# Healing length and temperature profile of a self-heated supported channel

A current heats a thin channel that lies on an insulator between two metal contacts. The heat leaves downwards through the insulator or sideways into the contacts, and the ratio of the channel length to the healing length decides which path carries more of it. This page derives the profile, its limits and its crossovers, and evaluates them for a monolayer MoS₂ channel on 90 nm of SiO₂.

## Premises and symbols

- The channel has length $L$ and thickness $t$. The coordinate $x$ runs along it, with $x=0$ at mid-channel and the contacts at $x=\pm L/2$.
- $\Delta T(x)$ is the steady temperature rise above the substrate. It does not vary across the width or through the thickness $t$.
- Heat in the channel obeys Fourier's law with a constant in-plane conductivity $k$.
- The sheet power $p$ (power per channel area) is uniform.
- The heat flow per area into the substrate is $g\,\Delta T$, with a constant $g$. No heat leaves through the top surface.
- The contacts are cold: $\Delta T(\pm L/2)=0$.

## Dimensional analysis

The heat flow along the channel, per unit width, is $-kt\,\Delta T'$. In a strip of length $dx$, its increase equals the generated heat minus the heat lost downwards:

$$kt\,\frac{d^2\Delta T}{dx^2}-g\,\Delta T+p=0 .$$

The conductivity and the thickness enter as the product $kt$. Take power, length and temperature as independent dimensions. The exponents of these three are

- $(1,-2,0)$ for $p$,
- $(1,0,-1)$ for $kt$,
- $(1,-2,-1)$ for $g$.

The determinant of this array is $-2$. It is not zero, so $p$, $kt$ and $g$ fix one length scale and one temperature scale, up to pure numbers:

$$L_H=\sqrt{\frac{kt}{g}},\qquad \Delta T_\infty=\frac{p}{g}.$$

$L_H$ is the healing length. With $\lambda=L/L_H$, the problem reduces to

$$\Delta T=\frac{p}{g}\,\theta\!\left(\frac{x}{L_H},\lambda\right).$$

The sheet power sets the height of the profile and leaves its shape unchanged. There is therefore no small-$p$ or large-$p$ regime: $\Delta T$ is proportional to $p$ throughout.

## The profile and three numbers drawn from it

The general solution is $p/g$ plus a combination of $\cosh(x/L_H)$ and $\sinh(x/L_H)$. The two contacts are alike, so the odd part vanishes, and the cold-contact condition fixes the even part:

$$\Delta T(x)=\frac{p}{g}\left[1-\frac{\cosh(x/L_H)}{\cosh(L/2L_H)}\right].$$

Write $a=\lambda/2=L/(2L_H)$. The peak lies at mid-channel:

$$\Delta T_0=\frac{p}{g}\left(1-\frac{1}{\cosh a}\right).$$

Averaging the profile over the channel gives

$$\overline{\Delta T}=\frac{p}{g}\left(1-\frac{\tanh a}{a}\right).$$

The two contacts together receive $2kt\,|\Delta T'(L/2)|=2pL_H\tanh a$ per unit width. Divided by the generated power $pL$, this is the contact share

$$f=\frac{\tanh a}{a}.$$

The substrate receives the rest, $1-f=g\,\overline{\Delta T}/p$, as energy conservation requires.

## Short channel: $L\ll L_H$

Let $u=2x/L$, which runs from $-1$ to $1$. Expanding $\cosh(au)$ and $1/\cosh a$ to fourth order in $a$ gives

$$\theta=\frac{a^2}{2}(1-u^2)-\frac{a^4}{24}(1-u^2)(5-u^2)+O(a^6).$$

In the original quantities,

$$\Delta T\simeq\frac{pL^2}{8kt}(1-u^2)\left[1-\frac{gL^2}{48kt}(5-u^2)\right].$$

The leading term is a parabola that does not contain $g$: the heat leaves through the contacts. The substrate enters with the correction and lowers the temperature. For the three numbers,

$$\Delta T_0\simeq\frac{pL^2}{8kt}\left(1-\frac{5\lambda^2}{48}\right),\qquad
\overline{\Delta T}\simeq\frac{pL^2}{12kt}\left(1-\frac{\lambda^2}{10}\right),\qquad
f\simeq1-\frac{\lambda^2}{12}.$$

## Long channel: $L\gg L_H$

Let $\delta=(L/2-x)/L_H$ be the distance from the right contact in healing lengths. The profile can be rearranged without approximation:

$$\theta=1-e^{-\delta}-\frac{2\sinh\delta}{e^{\lambda}+1}.$$

The first two terms describe a channel with one contact. The temperature recovers from the cold contact over the length $L_H$, which gives the healing length its name. The last term is the influence of the other contact. At a fixed $\delta$ it falls as $e^{-\lambda}$. At mid-channel, where $\delta=\lambda/2$, it tends to $e^{-\lambda/2}$ and equals the contribution of the near contact to leading order. Hence

$$\Delta T_0\simeq\frac{p}{g}\left(1-2e^{-\lambda/2}\right).$$

The mean behaves differently:

$$\overline{\Delta T}=\frac{p}{g}\left[1-\frac{2}{\lambda}+\frac{4}{\lambda(e^\lambda+1)}\right].$$

The peak approaches the plateau $p/g$ exponentially. The mean approaches it as $1/\lambda$, because each cold end removes the equivalent of one healing length from the plateau. A thermometer that averages over the channel therefore needs a longer channel to read the plateau than one that reads the middle.

The passage from the short-channel limit to the plateau is plotted for the peak and the mean against $L/L_H$, with $p$, $k$, $t$ and $g$ held fixed. The kinked lines follow the leading short-channel term up to the plateau $p/g$ and then stay on it. Each full curve departs most from its limits at the kink, and the mean is still visibly below the plateau at lengths where the peak has reached it.

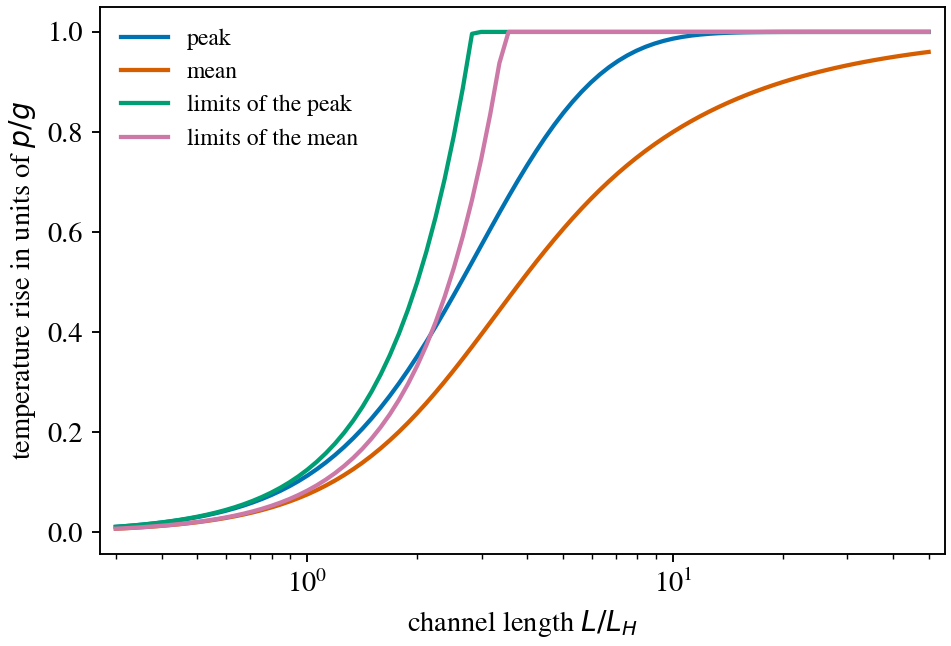

## Each parameter in turn

The table holds the other parameters fixed and gives the peak with its leading correction. The crossover is the value at which the two leading terms, $pL^2/(8kt)$ and $p/g$, are equal.

| Parameter | Small values | Large values | Crossover |
|---|---|---|---|
| $L$ | $\frac{pL^2}{8kt}\left(1-\frac{5gL^2}{48kt}\right)$ | $\frac pg\left(1-2e^{-L/2L_H}\right)$ | $2\sqrt2\,L_H$ |
| $g$ | $\frac{pL^2}{8kt}\left(1-\frac{5gL^2}{48kt}\right)$ | $\frac pg\left(1-2e^{-L/2L_H}\right)$ | $8kt/L^2$ |
| $k$ | $\frac pg\left(1-2e^{-L/2L_H}\right)$ | $\frac{pL^2}{8kt}\left(1-\frac{5gL^2}{48kt}\right)$ | $gL^2/(8t)$ |
| $t$ | $\frac pg\left(1-2e^{-L/2L_H}\right)$ | $\frac{pL^2}{8kt}\left(1-\frac{5gL^2}{48kt}\right)$ | $gL^2/(8k)$ |

A high $k$ and a low $g$ both lead to the short-channel form, since both lengthen $L_H$.

### The exponent between the limits

Define the local exponent $n=d\ln\Delta T_0/d\ln L$ at fixed $p$, $k$, $t$ and $g$. Differentiating the peak formula gives

$$n=\frac{a\coth(a/2)}{\cosh a}.$$

Its limits are $n\simeq2-5\lambda^2/24$ for a short channel and $n\simeq\lambda e^{-\lambda/2}$ for a long one. In between it falls steadily. To see this, take

$$\frac{d\ln n}{da}=\frac1a-\frac1{\sinh a}-\tanh a .$$

This is negative if $(\sinh a-a)\cosh a<a\sinh^2a$. From $\tanh a<a$ follows $\sinh a-a<a(\cosh a-1)$. The left side is then below $a(\cosh a-1)\cosh a$, which is smaller than $a(\cosh^2a-1)=a\sinh^2a$.

Since $a$ is proportional to $L\sqrt{g/(kt)}$, the same $n$ gives all the other sensitivities:

$$\frac{\partial\ln\Delta T_0}{\partial\ln k}=\frac{\partial\ln\Delta T_0}{\partial\ln t}=-\frac n2,\qquad
\frac{\partial\ln\Delta T_0}{\partial\ln g}=-1+\frac n2 .$$

At $n=1$ a small relative change in $k$ and an equal one in $g$ have the same effect on the peak. Shorter channels respond more to $k$, longer ones more to $g$.

## Where the crossovers lie

There is a crossover range, because each criterion picks its own $\lambda$. The last column uses the healing length of the model specified under "Numbers" below.

| Criterion | $L/L_H$ | $L$ (nm) |
|---|---|---|
| Peak is half the plateau, $\cosh a=2$ | 2.63 | 149 |
| Limits of the peak meet, $\lambda=2\sqrt2$ | 2.83 | 160 |
| Equal sensitivity to $k$ and $g$, $n=1$ | 3.01 | 171 |
| Limits of the mean meet, $\lambda=2\sqrt3$ | 3.46 | 197 |
| Contacts and substrate share equally, $f=1/2$ | 3.83 | 217 |
| Peak is 9/10 of the plateau, $\cosh a=10$ | 5.99 | 340 |
| Mean is 9/10 of the plateau, $f=1/10$ | 20.0 | 1130 |

### Scaling at fixed power per width

Suppose the length is changed while the total power per width, $P=pL$, is held fixed. This is the case of a fixed current per width and a fixed voltage along the channel. Then

$$\Delta T_0=\frac{P}{\sqrt{ktg}}\;\frac{1-1/\cosh a}{2a}.$$

The exponent with respect to $L$ is now $n-1$. It starts at $+1$, ends at $-1$ and changes sign once, because $n$ falls steadily. The peak temperature therefore has a single maximum, at $n=1$:

$$L^*=\mathrm{3.01}\,L_H,\qquad \Delta T_0^{\max}=\mathrm{0.192}\,\frac{P}{\sqrt{ktg}} .$$

Below $L^*$, shortening the channel cools its middle: the contacts come closer, and this outweighs the higher power density. Above $L^*$, lengthening it cools the middle, since the same power spreads over more substrate.

## The oxide thickness as a parameter

Let the interface between channel and oxide have conductance $G$ per area. Let the oxide have conductivity $\kappa$ and thickness $d$, and let its lower face stay at the substrate temperature. For vertical heat flow the resistances add:

$$\frac1g=\frac1G+\frac d\kappa .$$

The two terms are equal at $d=\kappa/G$.

**Thin oxide, $d\ll\kappa/G$.** Here $g\simeq G(1-Gd/\kappa)$. The sensitivity to $g$ turns this into a relative increase of the peak by

$$\left(1-\frac n2\right)\frac{Gd}{\kappa},$$

with $n$ taken at $g=G$. In a long channel $n\to0$ and the full increase appears. In a short channel $n\to2$ and the oxide loses its influence.

**Thick oxide, $d\gg\kappa/G$.** Here $g\simeq(\kappa/d)\,[1-\kappa/(Gd)]$, and the healing length grows as

$$L_H\simeq\sqrt{\frac{ktd}{\kappa}}\left(1+\frac{\kappa}{2Gd}\right).$$

At fixed $L$ the channel ends up in the short regime. The peak then saturates at $pL^2/(8kt)$, with the leading relative correction $-5\kappa L^2/(48ktd)$.

The crossover $g=8kt/L^2$ is reached at

$$d_c=\kappa\left(\frac{L^2}{8kt}-\frac1G\right).$$

This is positive for $L>2\sqrt{2kt/G}$. A shorter channel is on the short side of the crossover for every oxide thickness.

## Numbers for monolayer MoS₂ on SiO₂

**Thickness.** The 2H crystal has two layers per lattice constant $c$, and the monolayer thickness is taken as $t=c/2$. With the compiled value $c=$ 12.294 Å (300 K, arXiv:1605.07067), $t=$ 0.615 nm. Another convention for $t$ requires a rescaled $k$ that keeps $kt$ the same.

**Assumed parameters.** The model takes $k=$ 40 W/(m K) for the channel, $\kappa=$ 1.4 W/(m K) for the oxide and $G=$ 1.5 × 10⁷ W/(m² K) for the interface. All three are assumed, so the temperatures and lengths below are results of the model.

**Operating point.** A current per width of 200 A/m flows in a uniform field of 2 × 10⁶ V/m. Their product is $p=$ 4.00 × 10⁸ W/m².

The scales follow:

- substrate conductance $g=$ 7.64 × 10⁶ W/(m² K)
- healing length $L_H=$ 56.7 nm
- plateau $p/g=$ 52.4 K
- oxide thickness at which oxide and interface resist equally, $\kappa/G=$ 93.3 nm

The next table evaluates three channel lengths. The last column replaces the fixed $p$ by a fixed power per width $P=$ 60 W/m, which is the value of $pL$ at $L=$ 150 nm.

| $L$ (nm) | $L/L_H$ | Peak (K) | Mean (K) | Contact share $f$ | Exponent $n$ | Peak at fixed $P$ (K) |
|---|---|---|---|---|---|---|
| 30 | 0.529 | 1.78 | 1.19 | 0.977 | 1.94 | 8.89 |
| 150 | 2.64 | 26.3 | 18.0 | 0.656 | 1.14 | 26.3 |
| 1000 | 17.6 | 52.4 | 46.4 | 0.113 | 0.00263 | 7.85 |

For the shortest channel the parabola alone gives a peak of 1.830 K. The leading correction brings it to 1.777 K, and the full formula gives 1.778 K.

The middle channel lies just on the short side of $2\sqrt2\,L_H$. With $L$ fixed, it would reach the crossover at $k=$ 34.9 W/(m K), at $g=$ 8.74 × 10⁶ W/(m² K), or at an oxide thickness of 66.8 nm. At fixed $P$ the hottest length is $L^*=$ 171 nm, with a peak of 26.5 K.

## What the vertical-flow premise leaves out

In this model $L_H$ is smaller than the oxide thickness, so heat can also spread sideways in the oxide. Its effect follows from an infinite sheet heated by $p_q\cos(qx)$.

Let $z$ be the depth below the top of the oxide. A temperature $T_s\cos(qx)$ at $z=0$ and zero at $z=d$ give, by Laplace's equation,

$$T(x,z)=T_s\cos(qx)\,\frac{\sinh q(d-z)}{\sinh qd}.$$

The downward flow at $z=0$ is $\kappa q\coth(qd)\,T_s\cos(qx)$. In series with the interface,

$$\frac1{g_q}=\frac1G+\frac{\tanh(qd)}{\kappa q}.$$

For $q\to0$ this returns $g$, so the plateau $p/g$ of a uniformly heated infinite sheet is unchanged. For $q>0$, $\tanh(qd)<qd$ makes $g_q$ larger than $g$. The leading correction for $qd\ll1$ is

$$g_q\simeq g+\frac{g^2d^3}{3\kappa}\,q^2 .$$

The sheet's temperature amplitude is $p_q/(ktq^2+g_q)$. To this order, sideways flow in the oxide therefore acts as an extra sheet conductance $g^2d^3/(3\kappa)$ added to $kt$. In the model it amounts to 0.412 of $kt$.

At $q=1/L_H$ the product $qd$ is 1.59, which is not small, and the full formula is needed. It gives $g_q/g=$ 1.26. The vertical-flow model then overstates the amplitude by the factor $(g+g_q)/(2g)=$ 1.13. The finite-channel temperatures in the tables hold under the vertical-flow premise. This factor measures what the premise costs for a heating pattern that varies on the scale of $L_H$.